# The Harada–Sasa equality: heat flow from correlation and response

## Model and conventions

A particle of mass $m\ge 0$ moves in one dimension with velocity $v=\dot x$:

$$m\dot v=-\gamma v+F(x,\lambda)+\xi(t)+h(t).$$

Premises:

- The friction coefficient $\gamma>0$ is constant. The noise $\xi$ is Gaussian with zero mean and correlation $N(t)=\langle\xi(t)\xi(0)\rangle=2\gamma k_BT\,\delta(t)$, where $T$ is the bath temperature.
- The drive $\lambda(t)$ is a stationary process, independent of $\xi$ and unaffected by $x$ and $h$. The force $F$ may be nonlinear in $x$.
- $h$ is a weak probe force. At $h=0$ there is a steady state in which the velocity and the forces are jointly stationary. Plain averages refer to this state.
- Correlation functions of fluctuations, and the response function, are integrable and piecewise smooth, apart from delta functions at $t=0$.

With $\bar v=\langle v\rangle$ and $\delta v=v-\bar v$, define the velocity correlation $C$ and the response $R$:

$$C(t)=\langle\delta v(t)\,\delta v(0)\rangle,\qquad \langle v(t)\rangle_h=\bar v+\int ds\,R(t-s)h(s)+O(h^2).$$

Causality gives $R(t)=0$ for $t<0$. A delta function at $t=0$ in a causal function counts with full weight.

Transforms are $\tilde g(\omega)=\int dt\,e^{i\omega t}g(t)$, and integrals without limits cover the real line. Spectra are therefore two-sided, and $\tilde C$ is real and even. A prime marks the real part of a transform: $R'=\operatorname{Re}\tilde R$.

## Problem 1. Response from noise

Express $\langle v(t)\xi(0)\rangle$ through $R$ for Gaussian noise with any stationary correlation $N(t)$.

**Solution.** Discretise time. The noise values $\xi_i$ have covariance matrix $N$ and density $p\propto\exp(-\tfrac12\xi^{T}N^{-1}\xi)$, so

$$\xi_i\,p=-\sum_jN_{ij}\,\frac{\partial p}{\partial\xi_j}.$$

Multiply by a function $G(\xi)$ for which the boundary terms vanish, and integrate by parts:

$$\langle\xi_iG\rangle=\sum_jN_{ij}\left\langle\frac{\partial G}{\partial\xi_j}\right\rangle .$$

Take $G=v(t)$ at a fixed history of $\lambda$. Then average over $\lambda$, which is independent of $\xi$. The equation of motion contains $\xi$ and $h$ through their sum, so $\langle\delta v(t)/\delta\xi(s)\rangle=R(t-s)$. In the continuum limit,

$$\langle v(t)\xi(0)\rangle=\int ds\,R(t-s)N(s).\tag{1}$$

For white noise the right side is $2\gamma k_BT\,R(t)$.

## Problem 2. Heat as a frequency integral

The particle exerts the force $f=\gamma v-\xi$ on the bath. Define the heat flow into the bath as $J=\langle f\circ v\rangle$, where $\circ$ denotes the midpoint (Stratonovich) rule. Write $J$ in terms of $K(t)=\langle\delta v(t)\,\delta f(0)\rangle$, with $\delta f=f-\langle f\rangle$.

**Solution.** Consider a step of duration $\Delta$. For $m>0$ the velocity is continuous, and the heat is $\tfrac12[v(0)+v(\Delta)]\int_0^\Delta f\,dt$. For $m=0$ the equation of motion gives $f=F$, and the heat is $\tfrac12[f(0)+f(\Delta)]\int_0^\Delta v\,dt$. By stationarity both have the mean

$$\bar v\langle f\rangle\Delta+\frac12\int_{-\Delta}^{\Delta}K(t)\,dt .$$

Divide by $\Delta$ and let $\Delta\to0$:

$$J=\bar v\langle f\rangle+\tfrac12\left[K(0^+)+K(0^-)\right].$$

By Dirichlet's theorem, Fourier inversion with symmetric limits returns the mean of the two one-sided values. Since $K(t)$ is real, $\operatorname{Im}\tilde K$ is odd and drops out:

$$J=\bar v\langle f\rangle+\int\frac{d\omega}{2\pi}\,K'(\omega).\tag{2}$$

## Problem 3. The equality

Eliminate the noise from (2).

**Solution.** The mean force is $\langle f\rangle=\gamma\bar v$. By (1),

$$K(t)=\gamma C(t)-2\gamma k_BT\,R(t).$$

Insert this in (2) to obtain the **Harada–Sasa equality**:

$$\boxed{J=\gamma\left\{\bar v^2+\int\frac{d\omega}{2\pi}\left[\tilde C(\omega)-2k_BT\,R'(\omega)\right]\right\}}\tag{3}$$

The integrand is the violation of the fluctuation–dissipation relation $\tilde C=2k_BT R'$. A steady state with $\bar v=0$ and $J\ne0$ must therefore violate that relation in some frequency band. The derivation is linear in the probe $h$ and involves no expansion in the drive.

For $m=0$ we have $v=(F+\xi+h)/\gamma$. Then $C$ contains $(2k_BT/\gamma)\delta(t)$ and $R$ contains $\delta(t)/\gamma$, and these terms cancel in $K$. Both $\tilde C$ and $2k_BTR'$ tend to $2k_BT/\gamma$ at high frequency, so the difference must be formed before integrating.

## Problem 4. Friction with memory

Replace $\gamma v$ by $\int du\,\Gamma(u)v(t-u)$. The kernel $\Gamma$ is causal, consists of $\gamma\delta(t)$ plus an integrable part, and has $\Gamma'(\omega)>0$. The bath is in equilibrium, with Gaussian noise of correlation $N(t)=k_BT[\Gamma(t)+\Gamma(-t)]$. Generalise (3).

**Solution.** Now $f(t)=\int du\,\Gamma(u)v(t-u)-\xi(t)$, so $\langle f\rangle=\tilde\Gamma(0)\bar v$. Equation (1) gives

$$K(t)=\int du\,\Gamma(u)C(t+u)-\int ds\,R(t-s)N(s).$$

Since $\tilde N=2k_BT\,\Gamma'$, the transform is

$$\tilde K=\tilde\Gamma^*\tilde C-2k_BT\,\Gamma'\tilde R .$$

Take the real part and use (2):

$$J=\tilde\Gamma(0)\,\bar v^2+\int\frac{d\omega}{2\pi}\,\Gamma'(\omega)\left[\tilde C(\omega)-2k_BT\,R'(\omega)\right].\tag{4}$$

Each frequency is weighted by the real part of the friction at that frequency. The drift term carries the zero-frequency friction. For $\Gamma=\gamma\delta(t)$, (4) reduces to (3).

## Problem 5. Linear forces

(a) Find the violation for a harmonic trap, $F=-\kappa(x-\lambda)$, whose centre has zero mean and spectrum $S_\lambda(\omega)$.

(b) Evaluate $J$ for a trap at rest, and for an untrapped particle under a constant force $F_0$.

(c) Find $K(t)$ for the trap at rest with $m=0$ and white noise.

**Solution.** (a) In the trap $x$ is stationary, so $\bar v=0$. With $d/dt\to-i\omega$ the equation of motion gives $\tilde v=\tilde R\,(\kappa\tilde\lambda+\tilde\xi+\tilde h)$, where

$$\tilde R(\omega)=\frac{-i\omega}{\kappa-m\omega^2-i\omega\tilde\Gamma(\omega)}.\tag{5}$$

Because $\operatorname{Re}(1/\tilde R)=\Gamma'$, we have $R'=\Gamma'|\tilde R|^2$. The drive and the noise are independent, so their spectra add:

$$\tilde C=|\tilde R|^2\left(\kappa^2S_\lambda+2k_BT\,\Gamma'\right).$$

The thermal part equals $2k_BTR'$, which leaves

$$\tilde C-2k_BT\,R'=\kappa^2|\tilde R|^2S_\lambda .\tag{6}$$

(b) For a trap at rest $S_\lambda=0$, hence $J=0$. For the untrapped particle the fluctuations obey (5) and (6) with $\kappa=0$, so the integrand of (4) vanishes again. The drift is $\bar v=F_0/\tilde\Gamma(0)$, and (4) gives $J=F_0\bar v$, the power supplied by the force.

(c) Put $\omega_c=\kappa/\gamma$. Then

$$\tilde K=2\gamma k_BT\,(R'-\tilde R)=\frac{2ik_BT\,\omega_c\,\omega}{\omega^2+\omega_c^2},\qquad K(t)=k_BT\,\omega_c\operatorname{sgn}(t)\,e^{-\omega_c|t|}.$$

The one-sided values $\pm k_BT\omega_c$ are nonzero. Their mean, selected by the midpoint rule, gives $J=0$.

## Problem 6. A trap with a telegraph centre

The centre jumps between $+a$ and $-a$, leaving either position at rate $r$. Take $m=0$ and white noise.

(a) Compute $J$ from (3).

(b) Check it against the work done on the particle.

(c) Find the share of $J$ that comes from $|\omega|<\Omega$.

**Solution.** (a) Each flip changes $\lambda$ by $-2\lambda$, so the conditional mean of $\lambda$ decays at the rate $\nu=2r$. Hence

$$\langle\lambda(t)\lambda(0)\rangle=a^2e^{-\nu|t|},\qquad S_\lambda=\frac{2a^2\nu}{\omega^2+\nu^2}.$$

Equations (5) and (6) become

$$R'=\frac1\gamma\,\frac{\omega^2}{\omega^2+\omega_c^2},\qquad \tilde C-2k_BT\,R'=\frac{2a^2\nu\,\omega_c^2\,\omega^2}{(\omega^2+\omega_c^2)(\omega^2+\nu^2)}.\tag{7}$$

For $\nu\ne\omega_c$ use the partial fractions

$$\frac{\omega^2}{(\omega^2+\omega_c^2)(\omega^2+\nu^2)}=\frac{1}{\omega_c^2-\nu^2}\left[\frac{\omega_c^2}{\omega^2+\omega_c^2}-\frac{\nu^2}{\omega^2+\nu^2}\right].$$

The integral of this expression with measure $d\omega/2\pi$ is $1/[2(\omega_c+\nu)]$, which extends to $\nu=\omega_c$ by continuity. Thus

$$J=\kappa a^2\,\frac{\nu\,\omega_c}{\nu+\omega_c}.\tag{8}$$

For slow switching, $\nu\ll\omega_c$, the heat per flip $J/r$ tends to $\tfrac12\kappa(2a)^2$, the energy of a spring stretched by $2a$. For fast switching $J$ saturates at $(\kappa a)^2/\gamma$.

(b) The potential energy is $U=\tfrac12\kappa(x-\lambda)^2$. A flip at fixed $x$ raises it by $2\kappa x\lambda$, with $\lambda$ the value before the flip. Flips occur at rate $r$ whatever $x$ is, so the mean power is $P=\nu\kappa\langle x\lambda\rangle$.

Between flips $\dot x=-\omega_c(x-\lambda)+\xi/\gamma$, and each flip reverses the sign of $x\lambda$. With $\langle\xi\lambda\rangle=0$,

$$\frac{d}{dt}\langle x\lambda\rangle=-\omega_c\left(\langle x\lambda\rangle-a^2\right)-\nu\langle x\lambda\rangle=0 .$$

So $\langle x\lambda\rangle=a^2\omega_c/(\omega_c+\nu)$, and $P$ equals (8). This agrees with the first law, since $\langle U\rangle$ is constant.

(c) Integrate the partial fractions from $-\Omega$ to $\Omega$ and divide by the full integral. For $\nu\ne\omega_c$ the share is

$$\phi(\Omega)=\frac2\pi\,\frac{\omega_c\arctan(\Omega/\omega_c)-\nu\arctan(\Omega/\nu)}{\omega_c-\nu}.\tag{9}$$

The left side of the partial-fraction identity is smaller than $1/\omega^2$. The missing share is therefore bounded by $1-\phi<2(\omega_c+\nu)/(\pi\Omega)$.

## Problem 7. Telegraph drive with mass and memory

Extend (8) to $m\ge0$ and a general kernel.

**Solution.** Insert (6) in (4) and use $\Gamma'|\tilde R|^2=R'$. Parseval's theorem and causality give

$$J=\kappa^2\int\frac{d\omega}{2\pi}\,R'S_\lambda=\kappa^2a^2\int dt\,R(t)\,e^{-\nu|t|}=\kappa^2a^2\,\tilde R(i\nu).$$

By (5),

$$J=\frac{\kappa^2a^2\nu}{\kappa+\nu\,\tilde\Gamma(i\nu)+m\nu^2}.\tag{10}$$

At fixed $\kappa$, $m$ and kernel, the heat flow is independent of $T$. For $m=0$ and $\tilde\Gamma=\gamma$, (10) is (8).

## Problem 8. A silica bead in a switching trap

Model a silica bead as a sphere with frequency-independent Stokes friction $\gamma=6\pi\eta b$. Assume a radius $b$ = 1000 nm, a fluid viscosity $\eta$ = 0.001 Pa s and a trap stiffness $\kappa$ = 2.0 × 10⁻⁶ N/m. All results below belong to this model. The bath is at $T$ = 300 K. The trap centre switches with $a$ = 100 nm and $r$ = 25 s⁻¹.

(a) Find the heat flow for $m=0$.

(b) Find the ratio $\tilde C/(2k_BTR')$, and the bandwidth that captures a share $\phi$ = 0.9 of the heat flow.

(c) Include the mass, with an assumed density $\rho$ = 2000 kg/m³.

(d) For $m=0$, add a memory term $(\gamma_1/\tau)e^{-t/\tau}$ to the kernel at $t>0$. Assume $\gamma_1/\gamma$ = 2 and $\tau$ = 0.01 s. Compare (4) with the values obtained from a constant weight.

**Solution.** (a) The friction coefficient is $\gamma$ = 1.88 × 10⁻⁸ kg/s. The two rates are $\omega_c$ = 106 s⁻¹ and $\nu$ = 50 s⁻¹, and the energy scale is $\kappa a^2$ = 4.83 $k_BT$. Equation (8) gives

$J$ = 6.80 × 10⁻¹⁹ W = 164 $k_BT$ per second.

The heat per flip is 6.56 $k_BT$, below the slow-switching limit of 9.66 $k_BT$.

(b) From (7),

$$\frac{\tilde C}{2k_BT\,R'}=1+\frac{\kappa a^2}{k_BT}\,\frac{\omega_c\,\nu}{\omega^2+\nu^2}.$$

The ratio falls from 11.2 at $\omega\to0$ towards 1 at high frequency. The table lists it together with the share (9) accumulated up to the same frequency.

| $\omega$ | $\omega/2\pi$ (Hz) | $\tilde C/(2k_BTR')$ | $\phi(\omega)$ |
|---|---|---|---|
| $\nu$ | 7.96 | 6.12 | 0.085 |
| $\omega_c$ | 16.9 | 2.86 | 0.304 |
| $10\,\omega_c$ | 169 | 1.02 | 0.907 |

Solving (9) for $\phi$ = 0.9 gives $\Omega/2\pi$ = 157 Hz. The remaining heat comes from frequencies at which the ratio exceeds 1 by less than 0.026.

At which frequencies does the bead violate the fluctuation–dissipation relation most? The figure shows $\tilde C$, $2k_BTR'$ and their difference (7) for $m=0$, $\nu$ = 50 s⁻¹, $\omega_c$ = 106 s⁻¹ and $\kappa a^2$ = 4.83 $k_BT$. The ratio of the two spectra is largest at low frequency, but their difference, whose integral gives the heat flow, peaks between $\nu$ and $\omega_c$ and falls as $1/\omega^2$ at high frequency, where both spectra tend to $2k_BT/\gamma$.

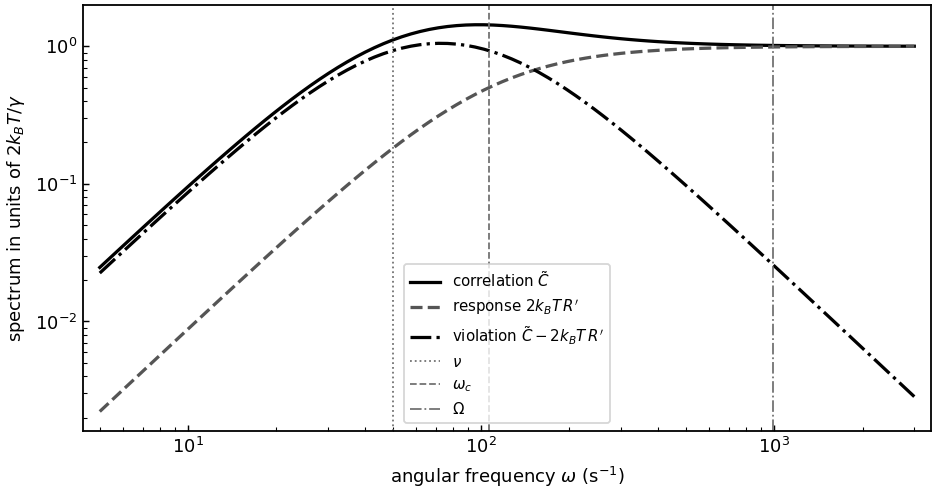

(c) The mass is $m=\tfrac43\pi\rho b^3$ = 8.38 × 10⁻¹⁵ kg. By (10) it lowers $J$ by the fraction $m\nu^2/(\kappa+\gamma\nu+m\nu^2)$ = 7.1 × 10⁻⁶.

(d) The kernel has

$$\tilde\Gamma(\omega)=\gamma+\frac{\gamma_1}{1-i\omega\tau},\qquad \Gamma'(\omega)=\gamma+\frac{\gamma_1}{1+\omega^2\tau^2},\qquad \tilde\Gamma(i\nu)=\gamma+\frac{\gamma_1}{1+\nu\tau}.$$

Equation (10) gives $J$ = 4.76 × 10⁻¹⁹ W, lower than in (a).

Numerical integration of the violation (6) gives

$$V=\int\frac{d\omega}{2\pi}\left[\tilde C-2k_BT\,R'\right]$$

the value 1.70 × 10⁻¹¹ m²/s². The integrand is non-negative, and $\gamma<\Gamma'<\gamma+\gamma_1$ at every finite nonzero frequency. Hence

$$\gamma V<J<(\gamma+\gamma_1)V .$$

The high-frequency friction as a constant weight gives 3.20 × 10⁻¹⁹ W, and the zero-frequency friction gives 9.60 × 10⁻¹⁹ W. The weight $\Gamma'(\omega)$ of (4) gives 4.76 × 10⁻¹⁹ W, in agreement with (10).